Dear colleague,

A silver atom dissolved in a copper line can be modelled as an elastic sphere forced into a hole of the wrong size. Let the hole in the unstressed matrix have volume $V_A$ and radius $a$, and let the free sphere have volume $V_B$ and radius $b$. The sphere has bulk modulus $K_B$; the matrix is infinite and isotropic, with bulk modulus $K_A$ and shear modulus $G_A$. The stored energy is

$$E=\frac{2K_BG_A\,(V_B-V_A)^2}{3K_BV_A+4G_AV_B}.$$

I derive it twice, first from forces and then from an energy minimum.

**Conventions.** Write $\Delta=V_B-V_A$. On assembly the hole grows by $\alpha$ and the sphere shrinks by $\beta$. The two surfaces meet, so $\alpha+\beta=\Delta$. Both changes are negative for an undersized solute, whose interface is taken as bonded. Strains are small, each body's strain is measured from its own stress-free state, and volume changes are kept to first order in displacement. Pressure $p$ is positive in compression, and the external pressure is zero.

## First derivation: balance of forces

For a radial displacement $u(r)$ the dilatation is $\theta=u'+2u/r$. The stresses are

$$\sigma_{rr}=\left(K-\tfrac23G\right)\theta+2Gu',\qquad \sigma_{tt}=\left(K-\tfrac23G\right)\theta+2G\frac{u}{r}.$$

Inserting them in the equilibrium condition $\sigma_{rr}'+2(\sigma_{rr}-\sigma_{tt})/r=0$ gives

$$\left(K+\tfrac43G\right)\theta'=0,\qquad\text{so}\qquad u=C_1r+\frac{C_2}{r^2}.$$

*Matrix.* The displacement must vanish far away, so $C_1=0$. Then $\theta=0$ and $\sigma_{rr}=-4G_AC_2/r^3$. The hole grows by $\alpha=4\pi a^2u(a)=4\pi C_2$. With $V_A=4\pi a^3/3$, the pressure on its wall is

$$p=\frac{4G_AC_2}{a^3}=\frac{4G_A}{3V_A}\,\alpha .$$

*Sphere.* The displacement must be finite at the centre, so $C_2=0$. The sphere is uniformly compressed, with

$$p=\frac{K_B}{V_B}\,\beta .$$

*Assembly.* The radial stress is continuous across the interface, so both pressures are the same $p$. Adding the two volume changes gives

$$\Delta=p\left(\frac{3V_A}{4G_A}+\frac{V_B}{K_B}\right),\qquad p=\frac{4K_BG_A\Delta}{3K_BV_A+4G_AV_B}.$$

Load each body separately from zero pressure to $p$. Because the response is linear, the work done is $\tfrac12p\alpha$ on the matrix and $\tfrac12p\beta$ on the sphere. The distant boundary contributes nothing: stress falls as $r^{-3}$, displacement as $r^{-2}$, and area grows as $r^2$. Hence $E=\tfrac12p(\alpha+\beta)=\tfrac12p\Delta$, which is the stated result.

## Second derivation: minimum of energy

This route uses no stresses and solves no differential equation of equilibrium. It bounds the energy of each body from below and then shares out the misfit.

*Matrix.* A radial field stores the energy

$$W_A=\int_a^\infty\left[\tfrac12K_A\theta^2+\tfrac23G_A\left(u'-\frac ur\right)^2\right]4\pi r^2\,dr .$$

Expanding the squares gives

$$\left(u'-\frac ur\right)^2=\theta^2-\frac{6uu'}{r}-\frac{3u^2}{r^2}.$$

After multiplication by $\tfrac23G_A\,4\pi r^2$, the last two terms become $-8\pi G_A\,(ru^2)'$. For fields with $ru^2\to0$ at infinity they integrate to a term at the hole wall:

$$W_A=\int_a^\infty\left(\tfrac12K_A+\tfrac23G_A\right)\theta^2\,4\pi r^2\,dr+8\pi G_A\,a\,u(a)^2 .$$

The integral cannot be negative, and it vanishes for $u=u(a)\,a^2/r^2$. At a prescribed hole growth $\alpha=4\pi a^2u(a)$ the minimum is therefore

$$W_A=8\pi G_A\,a\,u(a)^2=\frac{2G_A}{3V_A}\,\alpha^2 .$$

*Sphere.* Dropping the non-negative shear energy gives $W_B\ge\tfrac12K_B\int\theta^2\,dV$. The total dilatation is fixed by $\int\theta\,dV=-\beta$. The Cauchy–Schwarz inequality then gives

$$W_B\ge\frac{K_B}{2V_B}\,\beta^2 ,$$

and a uniform compression, which has no shear energy, attains this bound.

*Sharing the misfit.* With $\beta=\Delta-\alpha$, the quantity to minimise is

$$W(\alpha)=\frac{2G_A}{3V_A}\alpha^2+\frac{K_B}{2V_B}(\Delta-\alpha)^2 .$$

Its second derivative is positive, so the stationary point is the minimum:

$$\alpha=\frac{3K_BV_A}{3K_BV_A+4G_AV_B}\,\Delta .$$

Substitution in $W$ gives $E$ again.

## What each route assumes

Both routes assume linear elasticity, spherical symmetry, an infinite isotropic matrix, a bonded interface and the conventions above.

The first route adds local equilibrium, continuity of radial stress, a displacement that vanishes at infinity, and reversible loading from the stress-free state.

The second route adds the principle of minimum energy, non-negative shear moduli, positive $K_A$ and $K_B$, and trial fields with $ru^2\to0$ at infinity. Continuity of pressure is not assumed: the condition $dW/d\alpha=0$ states that $4G_A\alpha/(3V_A)=K_B\beta/V_B$.

With positive moduli, $E$ is positive for either sign of misfit. It is quadratic at leading order. Setting $V_B=V_A(1+\eta)$,

$$E=\frac{2K_BG_AV_A\,\eta^2}{3K_B+4G_A(1+\eta)} .$$

If you referred the sphere's strain to $V_A$ instead of $V_B$, the factor $1+\eta$ would become 1, and $E$ would change first at order $\eta^3$.

## Numbers for a silver-in-copper model

The room-temperature elastic constants are compiled values listed by D. N. Blaschke. For silver, $C_{11}=$ 123.99 GPa and $C_{12}=$ 93.67 GPa give $K_B=(C_{11}+2C_{12})/3=$ 104 GPa.

For copper, $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The model replaces the cubic crystal by an isotropic matrix whose shear modulus is the Hill mean, $G_A=(G_V+G_R)/2$, of the Voigt and Reuss values

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})} .$$

This gives $G_A=$ 47.5 GPa.

I assume molar volumes $V_A=$ 7 cm³/mol and $V_B=$ 10 cm³/mol, so the energies below are the model's. The linear misfit $\delta=(V_B/V_A)^{1/3}-1$ is then 12.6 percent. Since $E$ scales with volume, molar volumes give the energy per mole of solute:

| Quantity | Model value |
|---|---|
| Misfit energy $E$ | 21.7 kJ/mol |
| Interface pressure $p$ | 14.5 GPa |
| Share of $E$ stored in the matrix, $\alpha/\Delta$ | 53.4 percent |

## From misfit energy to the size rule

The Hume-Rothery size rule says that a size difference above about 15 percent restricts substitutional solubility. To connect it with $E$, take a regular solution with solute fraction $x$ and molar Gibbs energy of mixing

$$g=\Omega x(1-x)+RT\left[x\ln x+(1-x)\ln(1-x)\right].$$

The mixing enthalpy per mole of added solute tends to $\Omega$ as $x\to0$. If misfit is its sole source, and moduli and volumes do not depend on temperature, then $\Omega=E$. The curvature is

$$g''=-2\Omega+\frac{RT}{x(1-x)} .$$

Its smallest value, at $x=\tfrac12$, is $4RT-2\Omega$. A miscibility gap therefore opens when $E>2RT$.

At 1000 K, $2RT$ is 16.6 kJ/mol. The energy in the table exceeds it, so the model alloy has a gap, which closes at $E/(2R)=$ 1310 K.

For other solute sizes, keep the moduli and $V_A$ fixed. At small misfit $V_B-V_A\approx3\delta V_A$, and the condition $E=2RT$ gives the threshold

$$|\delta|\approx\sqrt{\frac{RT\,(3K_B+4G_A)}{9K_BG_AV_A}} ,$$

which is 11.6 percent at this temperature. Without the small-misfit step, $E=2RT$ is a quadratic equation in $\eta$. With $q=RT/(K_BG_AV_A)$ its roots are

$$\eta=2G_Aq\pm\sqrt{4G_A^2q^2+q\,(3K_B+4G_A)} .$$

They correspond to 11.1 percent for an oversized solute and 12.3 percent for an undersized one. Both lie below 15 percent. At a misfit of 15 percent the model gives 31.2 kJ/mol for an oversized solute and 24.0 kJ/mol for an undersized one, both above $2RT$. Within these premises, a solute at the Hume-Rothery limit costs enough strain energy to open a miscibility gap at 1000 K.

The full energy curve is lopsided: it lies above the small-misfit parabola for oversized solutes and below it for undersized ones. Both curves show $E$ against $\delta$ with $K_B=$ 104 GPa, $G_A=$ 47.5 GPa and $V_A=$ 7 cm³/mol held fixed; the horizontal line is $2RT$ at 1000 K. On either side, the full curve crosses this line before it reaches the vertical line that marks a misfit of 15 percent.

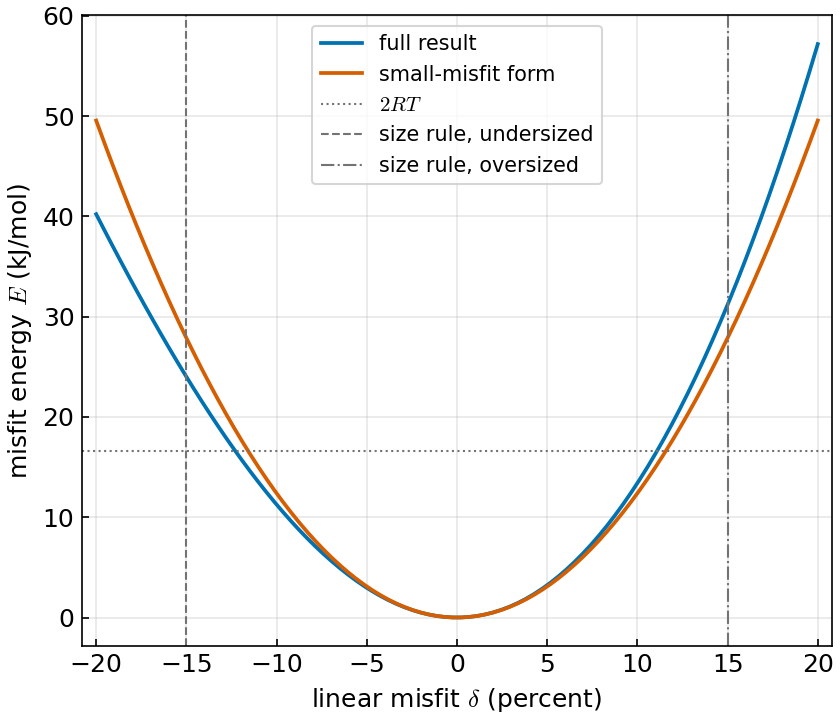

